# Logarithms in the self-energy at order $\alpha(Z\alpha)^6$

**Lecturer:** Take an electron of mass $m$ bound to a point nucleus of charge $Ze$ and infinite mass. Set $x=Z\alpha\ll1$ and $L=\ln x^{-2}$. At order $\alpha(Z\alpha)^6$, the logarithmic part of the one-loop self-energy, without vacuum polarisation, is

$$E_{\log}=\frac{\alpha}{\pi}\,\frac{x^6}{n^3}\,mc^2\left(A_{62}L^2+A_{61}L\right),\qquad A_{62}=-\delta_{l0}.$$

The known single-log coefficient is

$$\begin{aligned}A_{61}={}&\left[4H_n-4\ln n+\tfrac{28}{3}\ln2-\tfrac{601}{180}-\tfrac{77}{45n^2}\right]\delta_{l0}\\&+\left(1-\tfrac1{n^2}\right)\left(\tfrac2{15}+\tfrac13\delta_{j,1/2}\right)\delta_{l1}+B_{nl},\end{aligned}$$

where $H_n=\sum_{k=1}^n 1/k$, $B_{n0}=0$, and for $l\ge1$

$$B_{nl}=\frac{32\,[3n^2-l(l+1)]}{3n^2D_l},\quad D_l=(2l-1)(2l)(2l+1)(2l+2)(2l+3).$$

**Student:** Why $mc^2$? Atoms have the hartree.

**Lecturer:** The hartree is $\alpha^2mc^2$, so that choice moves two powers of $\alpha$. Dimensional analysis gives $mc^2$ times a function of $\alpha$, $Z\alpha$ and the quantum numbers. At fixed $x$, one photon loop supplies one factor $\alpha$.

## Small and large $Z\alpha$

**Student:** For small $x$ the squared logarithm wins. Drop the other.

**Lecturer:** Test that on 1S, where $A_{61}=\tfrac{28}{3}\ln2-\tfrac{21}{20}=$ 5.419. The bracket is

$$-L^2+A_{61}L=-L^2\left(1-\frac{A_{61}}{L}\right).$$

The relative correction has size $A_{61}/L$. Reducing it to a tenth needs $x=e^{-5A_{61}}=$ 1.71 × 10⁻¹², which is below $\alpha$ and hence below the value for $Z=1$. For hydrogen, $L=$ 9.840 and the ratio is 0.551.

In frequency units, $E/h$, hydrogen 1S has:

- double logarithm: −4.20 MHz
- single logarithm: 2.31 MHz
- sum: −1.89 MHz

**Student:** And at larger $Z$?

**Lecturer:** The two terms cancel at $L=A_{61}$, so $x_c=e^{-A_{61}/2}=$ 0.0666, or $Z_c=$ 9.12.

| $Z$ | $L$ | $-L^2+A_{61}L$ |
|---|---|---|
| 1 | 9.84 | −43.5 |
| 9 | 5.45 | −0.145 |
| 10 | 5.24 | 0.964 |

For $0<L\ll A_{61}$ the bracket becomes $A_{61}L(1-L/A_{61})$. That limit has $x\to1$, outside the premise $x\ll1$, so it describes the formula alone.

The double logarithm's size $L^2$ is compared here with the single logarithm's $A_{61}L$ for 1S, as $Z$ varies at fixed $A_{61}=$ 5.419. Both fall as $Z$ grows, but $L^2$ falls faster: it is the larger below $Z_c=$ 9.12 and the smaller above.

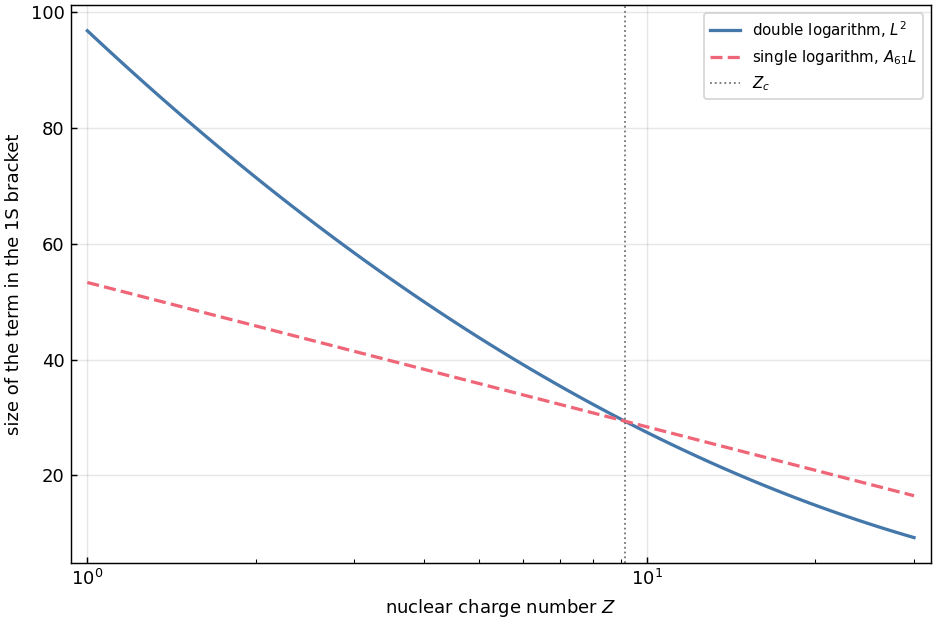

**Student:** Then at least $E_{\log}$ scales as $Z^6$.

**Lecturer:** The logarithms run too. Since $dL/d\ln Z=-2$, the local exponent for 1S is

$$p=\frac{d\ln|E_{\log}|}{d\ln Z}=6-\frac{2(2L-A_{61})}{L(L-A_{61})}.$$

It tends to 6 as $L\to\infty$, with leading correction $-4/L$. For hydrogen $p=$ 5.34. Setting $p=0$ gives $3L^2-(3A_{61}+2)L+A_{61}=0$. Its larger root puts the most negative $E_{\log}$ on the branch $L>A_{61}$ at $Z=$ 7.64, with $Z$ treated as continuous.

**Student:** Could I move $Z_c$ by putting another constant inside the logarithm?

**Lecturer:** Yes. With $L'=L+g$,

$$-L^2+A_{61}L=-L'^2+(A_{61}+2g)L'-g(A_{61}+g).$$

The last term joins the non-logarithmic part. The total is unchanged, but the split is not. Thus $Z_c$ belongs to the convention $L=\ln(Z\alpha)^{-2}$; it is no zero of the full self-energy.

## Large $n$

**Student:** Surely $4H_n$ diverges for high S states.

**Lecturer:** $-4\ln n$ removes the divergence. From $H_n=\ln n+\gamma+\frac1{2n}-\frac1{12n^2}+\dots$, where $\gamma$ is Euler's constant,

$$A_{61}(nS)=A_\infty+\frac2n-\frac{92}{45n^2}+\dots,\qquad A_\infty=4\gamma+\tfrac{28}{3}\ln2-\tfrac{601}{180}.$$

Here $A_\infty=$ 5.439. The two displayed corrections balance at $n=46/45$, next to the ground state. For 2S the full coefficient is 5.930, above both the 1S value and the limit. The cancellation charge is $Z_c=$ 7.07 for 2S and tends to 9.03 as $n\to\infty$, with leading factor $1-1/n$. At fixed coefficient, the energy falls as $n^{-3}$.

## From P states to large $l$

**Student:** Without the squared logarithm, is there any crossover left?

**Lecturer:** None between logarithms, since $A_{62}=0$. For P states,

$$A_{61}(nP_{1/2})=\frac{11}{15}-\frac{29}{45n^2},\qquad A_{61}(nP_{3/2})=\frac25-\frac{14}{45n^2}.$$

For $l\ge2$, $A_{61}=B_{nl}$. The hydrogenic mean value of $r^{-4}$ gives

$$B_{nl}=\frac{2n^3}{3}\left\langle\left(\frac{a_0}{Zr}\right)^4\right\rangle,$$

with $a_0$ the Bohr radius. With $\lambda=l+\frac12$, $D_l=32\lambda^5(1-\frac1{4\lambda^2})(1-\frac1{\lambda^2})$, so

$$B_{nl}=\frac1{\lambda^5}\left[1-\frac{l(l+1)}{3n^2}\right]\left(1+\frac5{4\lambda^2}+\dots\right).$$

**Student:** So it is $\lambda^{-5}$ whatever $n$ does?

**Lecturer:** The square bracket matters. It tends to 1 for $n\gg l$. For circular states, $l=n-1$, it tends to $2/3$, and

$$B_{n,n-1}=\frac{2}{3n^5}\left(1+\frac3n+\dots\right).$$

Halfway between the two limits, the bracket is $5/6$. That occurs at $l(l+1)=n^2/2$, or $l\simeq n/\sqrt2$ for large $n$: the crossover in $l$.